Energy defect of summed binary impulses: its response to energy, mass and geometry

The question

A Ga⁺ ion of energy E = 300 eV passes midway between two neighbouring As atoms of GaAs, at right angles to the line that joins them. A trajectory calculation treats the two encounters as simultaneous: it solves each as a separate elastic binary collision from the same initial state, then adds the momentum transfers as vectors. The total kinetic energy after this step minus that before it is the energy defect ΔE. A positive ΔE is an excess, a negative one a deficit.

How do the sign and size of ΔE respond to each of these changes, made one at a time?

A. The ion energy is doubled.
B. The ion is made lighter.
C. The ion's line of approach is shifted toward one atom.
D. The line is shifted sideways, out of the gap.
E. Two more atoms are placed around the line.
F. The energy is lowered until the deflections are large.
G. The two collisions are solved one after the other.

Premises

The motion is classical and nonrelativistic. The atoms are free, start at rest and do not act on each other. There is no electronic energy loss, and kinetic energies are counted before and after the encounter, where the ion–atom potential vanishes.

The masses are M₁ = 69.72 amu for the ion and M₂ = 74.92 amu for each atom. The pair is a model with an assumed spacing d = 0.4 nm and an assumed repulsive ion–atom potential V(r) = C/r², where r is the ion–atom distance and C = 0.2 eV·nm². All numerical results below belong to this model.

Where the defect comes from

Let p be the ion's initial momentum vector and qᵢ the momentum vector given to atom i. Taken alone, collision i leaves the ion with p − qᵢ and the atom with the recoil energy Tᵢ = qᵢ²/(2M₂). That collision conserves energy, so

−p·qᵢ/M₁ + qᵢ²/(2M₁) + qᵢ²/(2M₂) = 0.   (1)

The summation rule gives the ion the final momentum p − Σqᵢ, which conserves total momentum by construction. The ion's final energy is E′ = (p − Σqᵢ)²/(2M₁), and the defect is ΔE = E′ + ΣTᵢ − E. Expanding the square gives

ΔE = Σ [−p·qᵢ/M₁ + qᵢ²/(2M₁) + qᵢ²/(2M₂)] + Σ(i<j) qᵢ·qⱼ/M₁,   (2)

where Σ(i<j) counts each pair of atoms once. Every square bracket vanishes by (1), which leaves

ΔE = Σ(i<j) qᵢ·qⱼ/M₁.   (3)

Two impulses at an acute angle create energy, and two at an obtuse angle remove it. No potential was used in deriving (3), and each atom's mass dropped out with its own bracket, so (3) also holds for atoms of different masses.

The energy lost by the ion is

E − E′ = ΣTᵢ − ΔE.   (4)

A deficit is thus an extra energy loss of the ion that no atom receives.

From impulses to geometry

Let v be the ion's initial speed and e the unit vector along its line of approach. Atom i lies at the distance bᵢ from this line, its impact parameter, in the direction of the transverse unit vector nᵢ. Define f = M₂/(M₁ + M₂). The reduced mass is then fM₁, and the energy in the centre-of-mass frame is fE.

An elastic collision turns the relative velocity through the centre-of-mass angle θᵢ without changing its length. Under repulsion it turns away from the atom, from v e to v(cos θᵢ e − sin θᵢ nᵢ). The atom receives the reduced mass times the initial minus the final relative velocity:

qᵢ = fM₁v [(1 − cos θᵢ) e + sin θᵢ nᵢ].   (5)

Its recoil energy is Tᵢ = 2f(1 − f)E(1 − cos θᵢ). For two atoms, with φ the angle between n₁ and n₂, (3) and (5) give

ΔE = 2f²E [(1 − cos θ₁)(1 − cos θ₂) + sin θ₁ sin θ₂ cos φ].   (6)

For deflections between 0 and π the first term, from the forward parts of the impulses, is positive. The second, from the transverse parts, has the sign of cos φ.

The deflection follows from the classical scattering integral,

θ = π − 2b ∫ dr / [r² √(1 − b²/r² − V(r)/(fE))],

taken from the distance of closest approach r₀ to infinity. For V = C/r² the square root is √(1 − r₀²/r²) with r₀² = b² + C/(fE), and the integral equals π/(2r₀). Hence

θ = π [1 − 1/√(1 + ε)],  with ε = C/(fEb²).   (7)

Equations (6) and (7) are the tools for calculation. For reasoning we take their limit ε ≪ 1. Then θ ≈ πε/2, and the transverse impulse fM₁v sin θ becomes πC/(vb²). The forward term of (6) is of fourth order in the angles and the transverse term of second order, so for cos φ ≠ 0 the leading result is

ΔE ≈ π²C² cos φ / (2E b₁² b₂²).   (8)

One order further, θ ≈ (πε/2)(1 − 3ε/4), which multiplies (8) by the factor

1 − (3/4)(ε₁ + ε₂).   (9)

The reference case

On the midway line b₁ = b₂ = d/2 and φ = π. Both collisions have the same θ, and (6) becomes

ΔE = −4f²E cos θ (1 − cos θ) = −(M₂/M₁)(T₁ + T₂) cos θ.   (10)

For θ below π/2 this is a deficit. Each collision, taken alone, gives the ion some sideways kinetic energy at the expense of its forward motion. In the sum the two sideways impulses cancel, while both reductions of the forward momentum remain.

Here f = 0.518, ε = 0.0322 and θ = 0.0494 rad. The reference defect is

ΔE₀ = −0.392 eV,

for which the small-angle law (8) gives −0.411 eV. The deficit is 0.13 percent of the ion energy, yet it is larger than the 0.365 eV that the two atoms receive together. By (4) the ion loses 0.756 eV, or 2.07 times the recoil energy.

Each response is stated below as the ratio ΔE/ΔE₀. Since ΔE₀ is negative, a negative ratio means an excess.

Change A: twice the energy

Reasoning. A faster ion spends less time near each atom, and each transverse impulse falls as 1/v. Their product falls as 1/E while they still oppose each other. The defect should remain a deficit, with a ratio of 1/2. Because ε is halved too, the factor (9) moves toward 1 and should lift the ratio slightly above 1/2.

Calculation. At 600 eV the deflection is 0.0250 rad and ΔE = −0.201 eV. The ratio is 0.512.

Change B: a lighter ion

Reasoning. Give the ion a mass of 11 amu and keep E and C fixed. At fixed energy 1/v is proportional to √M₁, so each transverse impulse scales as √M₁ and their product as M₁. Equation (3) divides by M₁, and the predicted ratio is 1. The recoil energies q²/(2M₂) have no such divisor and fall in proportion to M₁. The same deficit should therefore weigh more heavily in the ion's energy loss.

Calculation. Now f = 0.872 and θ = 0.0296 rad, which give ΔE = −0.400 eV and a ratio of 1.02. The two atoms receive 0.0587 eV together. The ion loses 7.81 times that amount, compared with 2.07 times for Ga⁺.

Change C: a shift toward one atom

Reasoning. In the plane through the pair and normal to e, put the atoms at (±d/2, 0) and let the line of approach cross at (x, y). Take y = 0 and x = 0.1 nm. The atoms are still on opposite sides, so a deficit is expected. One impulse grows and the other shrinks, but the product b₁b₂ = d²/4 − x² is smaller than at the centre. By (8) the deficit deepens, with a predicted ratio of (1 − 4x²/d²)⁻² = 1.78. The sum ε₁ + ε₂ rises, so the factor (9) should lower this estimate, to 1.67.

Calculation. The impact parameters are 0.10 nm and 0.30 nm, and the deflections are 0.185 rad and 0.0222 rad. Equation (6) gives ΔE = −0.656 eV, a ratio of 1.67.

Change D: a shift out of the gap

Reasoning. The scalar product of the two vectors from the crossing point to the atoms is

b₁b₂ cos φ = x² + y² − d²/4.

Thus cos φ is negative inside the circle that has the pair as its diameter, zero on it and positive outside. By (6), a deficit requires a crossing point inside this circle. On the circle and outside it the defect is an excess.

Take x = 0. At y = d/2 the transverse term vanishes, and the predicted ratio is 0 apart from a small excess from the forward term. At y = 0.3 nm we have cos φ = 0.385 and b = 0.361 nm for both atoms. The sign should be reversed, and the size reduced by the greater distance and by the factor cos φ. Equation (8) predicts a ratio of −(d/2b)⁴ cos φ = −0.0364.

Calculation. At y = d/2, (6) gives ΔE = +1.6 × 10⁻⁵ eV. At y = 0.3 nm it gives ΔE = +0.0148 eV, a ratio of −0.0377.

Change E: four atoms

Reasoning. Add two atoms at (0, ±d/2), so that four atoms form a square around the line of approach. The sum (3) now has six pairs, but they do not contribute equally. The two opposite pairs each repeat the reference case. The four adjacent pairs have φ = π/2 and contribute their small positive forward terms alone. The ratio should be just under 2.

Calculation. All four deflections equal the reference θ, and adding (6) over the pairs gives

ΔE = 2f²E [6(1 − cos θ)² − 2 sin²θ] = −0.782 eV.

The ratio is 1.998.

Change F: a much lower energy

Reasoning. Equation (8) makes the deficit grow as 1/E, but ε grows as well, so we return to (10). Since cos θ (1 − cos θ) = 1/4 − (cos θ − 1/2)², the deficit cannot exceed f²E. This bound shrinks with E, so the growth has to end.

The sign must change too. At θ = π/2 the forward and transverse parts of each impulse are equal, the two impulses are perpendicular, and ΔE = 0. By (7) this happens at ε = 3, which means at the energy

E* = 4C/(3fd²) = 3.22 eV.

As E is lowered, the deficit should first grow more slowly than 1/E, then pass through a maximum, vanish at E* and turn into an excess.

Calculation. At 30 eV, θ = 0.409 rad and ΔE = −2.44 eV. The ratio is 6.22, where the 1/E law would give 10. Minimising (10) over E with θ from (7) locates the deepest deficit at 16.0 eV, where ΔE = −2.85 eV. At 2 eV, below E*, θ = 1.84 rad and ΔE = +0.723 eV.

As E is lowered, the deficit first follows the 1/E law (8), then falls below it, peaks at 16.0 eV, touches the bound f²E and drops to zero at E* = 3.22 eV. The figure shows |ΔE| from (10) on logarithmic axes for Ga⁺ on the midway line, with d = 0.4 nm and C = 0.2 eV·nm² held fixed. The branch to the left of E* is an excess, to which the bound does not apply.

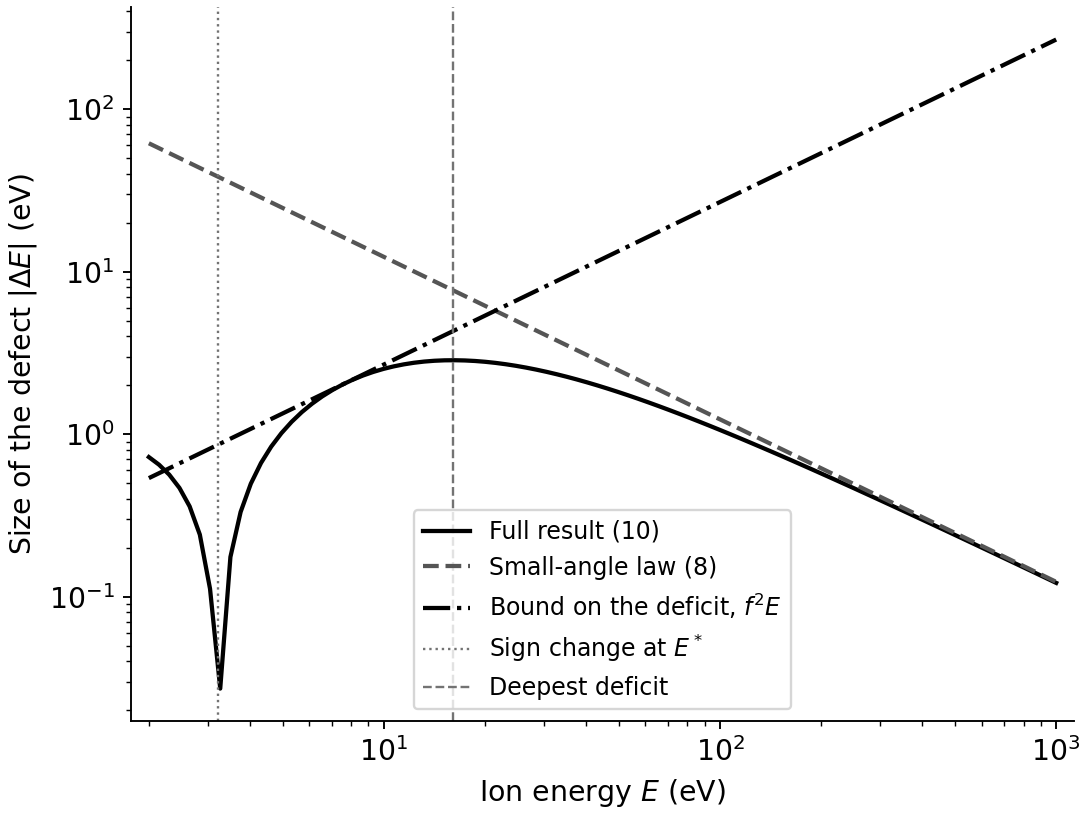

Change G: one collision after the other

Reasoning. The defect arose because both collisions were solved from the same p. If the second starts from the momentum left by the first, each step conserves energy for the state on which it acts. The defect should vanish.

Calculation. For atom 2, condition (1) now holds with p − q₁ in place of p. Its square bracket in (2) is then −q₁·q₂/M₁ instead of zero. This cancels the pair term, so ΔE = 0 whatever the two impact parameters are.

The responses side by side

Change | Ratio by reasoning | Ratio by calculation
A, doubled energy | 1/2 | 0.512
B, lighter ion | 1 | 1.02
C, toward one atom | 1.78 | 1.67
D, on the circle | 0 | −4.0 × 10⁻⁵
D, outside the circle | −0.0364 | −0.0377
E, four atoms | 2 | 1.998
F, at 30 eV | below 10 | 6.22
F, at 2 eV | negative | −1.85
G, in sequence | 0 | 0

Closing the energy balance

Suppose the simultaneous rule is kept, together with its recoil momenta and the ion's final direction. Energy conservation then requires the ion to leave with E − ΣTᵢ = E′ − ΔE. Provided this and E′ are positive, its final momentum must be multiplied by √(1 − ΔE/E′), which is 1.00065 in the reference case. The ion's momentum then differs from p − Σqᵢ. With the recoil momenta held at their binary values, the step can therefore conserve both energy and momentum if and only if the pair sum (3) is zero.